When the pressure plateau of a liquefied-gas cylinder ends

A hydrogen chloride cylinder feeds a process line at 20 °C. It contains liquid with vapour above it, and gas is drawn off slowly. How much of the charge remains when the pressure begins to fall?

Conventions. The cylinder has a fixed internal volume V, holds a mass m of pure substance, and stays at temperature T. All pressures P are absolute. The mean filling density is the initial mass divided by the whole internal volume, ρ_fill = m₀/V. The remaining fraction is w = m/m₀, so the mean density at any moment is m/V = w ρ_fill. At temperature T the saturated liquid has density ρ_l, the saturated vapour has density ρ_v, and the two coexist at pressure P_sat.

The result to be derived. If ρ_v < ρ_fill < ρ_l, the pressure stays at P_sat until

w_end = ρ_v / ρ_fill,

and below this fraction the pressure falls strictly as the content falls. Here ρ_v is the actual density of the saturated vapour, whatever its equation of state.

Pause and predict: does w_end depend on ρ_l? Write down yes or no before you read on.

ROUTE 1: CHEMICAL POTENTIALS AND A VOLUME BALANCE

Step 1. Find the pressure at which two phases can coexist.

Let μ_l(P) and μ_v(P) be the chemical potentials per unit mass of liquid and vapour at temperature T. Coexistence requires μ_l = μ_v. At constant temperature the derivative of a chemical potential per unit mass with respect to pressure is the specific volume, 1/ρ. Therefore

d(μ_l − μ_v)/dP = 1/ρ_l − 1/ρ_v < 0,

because the liquid is the denser phase. The difference falls steadily with pressure, so it vanishes at one pressure at most. That pressure is P_sat.

Pause and predict: which phase is stable below P_sat?

Below P_sat the difference μ_l − μ_v is positive. The vapour has the lower chemical potential and is stable. Above P_sat the liquid is stable.

Step 2. Turn this into a statement about density.

In a stable single phase, density rises with pressure at constant temperature. A stable vapour exists up to P_sat, so its density is at most ρ_v. A stable liquid exists from P_sat upwards, so its density is at least ρ_l. No stable single phase has a density between ρ_v and ρ_l.

The cylinder starts with its mean density in this gap. It must therefore hold both phases, and its pressure must be P_sat. The same holds at every later moment for which ρ_v < m/V < ρ_l.

Step 3. Find the volume of liquid.

Let V_l and V_v be the volumes of liquid and vapour. Volume and mass give two equations:

V_l + V_v = V
ρ_l V_l + ρ_v V_v = m

Substitute V_v = V − V_l into the second equation:

(ρ_l − ρ_v) V_l + ρ_v V = m

V_l = (m − ρ_v V) / (ρ_l − ρ_v)

Pause and predict: one kilogram leaves as vapour. Does less than one kilogram of liquid boil, one kilogram, or more?

The liquid mass is m_l = ρ_l V_l, so

dm_l/dm = ρ_l / (ρ_l − ρ_v) > 1.

More than one kilogram boils. The liquid surface sinks, and part of the new vapour stays behind to fill the vacated space.

Step 4. Find the moment at which the liquid is gone.

Setting V_l = 0 gives

m_end = ρ_v V.

Divide by m₀ = ρ_fill V:

w_end = ρ_v / ρ_fill.

The liquid density has dropped out, so the answer to the first question is no. At the end of the plateau the whole cylinder is filled with saturated vapour, and its mass is set by ρ_v and V. The liquid density still enters the condition ρ_fill < ρ_l, which ensures that the cylinder starts on the plateau.

Step 5. Continue past the end.

For m < ρ_v V the mean density is below that of either saturated phase. Coexistence would require a negative V_l, and a stable liquid would require a density of at least ρ_l. What remains is a single vapour phase of density m/V. Its pressure rises with density, so it falls strictly as gas is removed. This completes the first derivation.

ROUTE 2: THE LOWEST FREE ENERGY

This route starts again, without assuming a coexistence pressure. It uses one function: f(ρ), the Helmholtz free energy per unit volume of a homogeneous sample of density ρ at temperature T. At fixed T, V and m, equilibrium is the arrangement with the lowest total Helmholtz energy F.

Step 1. Draw a common tangent.

Suppose that a straight line L(ρ) touches f at two densities, ρ_v < ρ_l, and lies below f at every other density. Suppose also that f is strictly convex from zero density up to ρ_v. Write q for the slope of the line and f_v for f(ρ_v):

L(ρ) = f_v + q (ρ − ρ_v).

The slope f′ is the chemical potential per unit mass, and ρf′ − f is the pressure. A common tangent makes both equal at the two contact points. These points are therefore the coexisting phases, and the lower one is the saturated vapour.

Step 2. Compare all possible arrangements.

Divide the cylinder into regions with volume fractions c_i and densities ρ_i. The fractions add up to 1, and the sum of c_i ρ_i is the mean density m/V. Then

F/V = Σ c_i f(ρ_i) ≥ Σ c_i L(ρ_i) = L(m/V).

The last equality holds because L is a straight line.

Pause and predict: which densities must the regions have for F/V to reach this lower bound?

Each region must sit where f touches L, at ρ_v or at ρ_l. Such regions can produce the required mean density if ρ_v ≤ m/V ≤ ρ_l. Throughout this interval the equilibrium free energy is

F = V L(m/V) = V (f_v − q ρ_v) + q m.

Step 3. Differentiate to obtain the pressure.

P = −(∂F/∂V) at fixed T and m = q ρ_v − f_v.

The mass has disappeared. The pressure is constant over the interval, and its value is the pressure of the saturated vapour, P_sat. A pressure gauge therefore cannot tell how much is left while m/V lies in this interval.

Step 4. Examine mean densities below ρ_v.

Pause and predict: could splitting into two phases still lower the free energy here?

Draw the tangent to f at the mean density r = m/V < ρ_v. Up to ρ_v, f lies on or above this tangent because f is convex there. At ρ_v the line L therefore also lies above the tangent, and L is steeper, since f′(ρ_v) > f′(r). Beyond ρ_v, L stays above the tangent, and f is never below L. The tangent thus lies below f at every density other than r. By the averaging argument of Step 2, homogeneous vapour has the lowest free energy.

Its pressure is P = r f′(r) − f(r), and

dP/dr = r f″(r).

At a density where f″ > 0 this is positive. Strict convexity excludes any interval of constant slope f′, so P rises strictly with r over the whole range up to ρ_v. The plateau therefore ends at m/V = ρ_v. With m/V = w ρ_fill this gives

w_end = ρ_v / ρ_fill.

A WORKED MODEL WITH NON-IDEAL VAPOUR

The numbers below belong to a van der Waals model fluid with the molecular mass of hydrogen chloride, 36.46 amu. They are not data for hydrogen chloride. The model pressure is

P = ρ R_s T/(1 − bρ) − aρ²,

where R_s is the Boltzmann constant divided by the molecular mass. The assumed parameters are a = 280 Pa m⁶/kg² and b = 0.0011 m³/kg. The cylinder has V = 0.01 m³, ρ_fill = 400 kg/m³ and T = 293.15 K.

Use the scaled density x = bρ and the scaled temperature t = b R_s T/a, which is 0.263 here. The scaled pressure p = P b²/a and scaled free energy φ = f b²/a are

p = t x/(1 − x) − x²
φ = t x ln[x/(1 − x)] − x²

A term proportional to x has been omitted from φ. It shifts the chemical potential of both phases equally and leaves the pressure unchanged.

Does this φ meet the conditions of Route 2? Its second derivative is

φ″ = t/[x(1 − x)²] − 2.

It is negative where 2x(1 − x)² > t. The left side peaks at x = 1/3 with the value 8/27. Since t is smaller than 8/27, φ is concave on one interval and convex on either side of it. The two contact points found below lie in the two convex parts, so φ lies above the common tangent there except at the contacts. On the concave interval, φ minus the tangent is at least as large as the smaller of its two end values, which are positive. The tangent conditions are met.

Equal pressures at x_v and x_l give, after division by x_l − x_v,

(x_v + x_l)(1 − x_v)(1 − x_l) = t.

The larger solution for x_l is

x_l = {1 − x_v + √[(1 + x_v)² − 4t/(1 − x_v)]}/2.

Equal chemical potentials require φ′(x_v) = φ′(x_l), with

φ′ = t ln[x/(1 − x)] + t/(1 − x) − 2x.

Solving these equations numerically gives

ρ_v = 119 kg/m³
ρ_l = 516 kg/m³
P_sat = 5.19 MPa

The filling density lies between the two saturated densities, so the result applies:

w_end = ρ_v/ρ_fill = 0.298

Of the initial 4 kg, 1.19 kg remains when the pressure begins to fall. The plateau has delivered 70.2 % of the charge.

Pause and predict: if you calculated the vapour density from the ideal-gas law at P_sat, would the predicted remainder be too large or too small?

Define the compressibility factor of the saturated vapour as Z_v = P_sat/(ρ_v R_s T). The ideal-gas density at the same pressure is P_sat/(R_s T) = Z_v ρ_v, so the ideal-gas estimate of the remaining fraction is Z_v w_end. In this model Z_v = 0.652. The estimate is 0.194, which is too small. A planner using it would expect the plateau to last longer than it does. When the content has really fallen to that estimate, the model pressure is already down to 3.99 MPa.

Pause and predict: after the plateau ends, half of the remaining gas is removed. Does the pressure halve?

Put x = x_v/2 into the model pressure. The result is 3.27 MPa, or 63.0 % of P_sat. The pressure follows the content, but not in proportion. A proportional reading would overstate what is left.

Both curves run flat at P_sat and then fall as gas is withdrawn, but the model leaves the plateau at w = 0.298, while the ideal-gas estimate stays on it down to w = 0.194. Plotted is the pressure against the remaining fraction for T = 293.15 K and ρ_fill = 400 kg/m³, with the model's P_sat used for both curves.

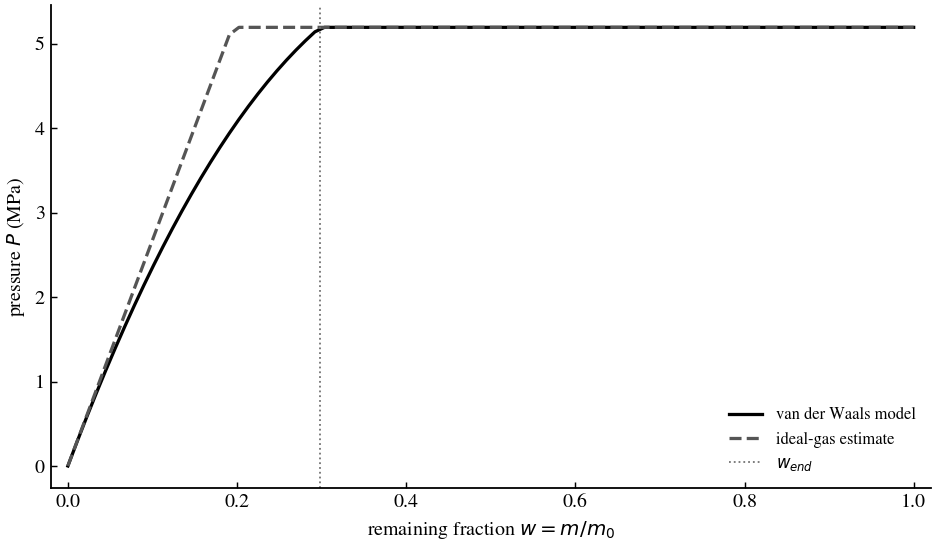

Here is the whole withdrawal in four states. The liquid share is V_l/V from Route 1.

Full charge, w = 1: pressure 5.19 MPa, liquid share 0.708
Half the charge, w = 1/2: pressure 5.19 MPa, liquid share 0.204
End of plateau, w = 0.298: pressure 5.19 MPa, liquid share 0
Half the plateau-end content, w = 0.149: pressure 3.27 MPa, liquid share 0

Try one yourself. An identical cylinder at the same temperature is filled to three quarters of the density used above. What happens to the mass left at the end of the plateau, and to the remaining fraction?

The mass is unchanged, because m_end = ρ_v V does not contain the filling density. The fraction rises by the factor 4/3, to 0.397. The new filling density still lies between ρ_v and ρ_l, so the condition is met.

WHAT EACH ROUTE ASSUMES

Both routes assume a pure substance, a fixed volume, a uniform constant temperature below the critical temperature, and withdrawal slow enough for equilibrium at every moment. Heat must therefore enter as needed to hold T constant. Both neglect gravity and the energy of the liquid surface, and both require ρ_v < ρ_fill < ρ_l. Neither requires an ideal vapour.

Route 1 further assumes that a coexistence pressure exists, that the liquid is denser than the vapour, and that the density of each stable phase rises with pressure. It obtains the end point from conservation of mass and volume. It needs no formula for the free energy.

Route 2 further assumes a differentiable homogeneous free energy f(ρ) with the stated common tangent and with strict convexity up to ρ_v. It obtains the constant pressure and the end point by minimising F. It needs no prior statement that the pressure is constant during coexistence.

The van der Waals equation and its assumed parameters enter the worked numbers alone. Neither derivation of w_end = ρ_v/ρ_fill uses them.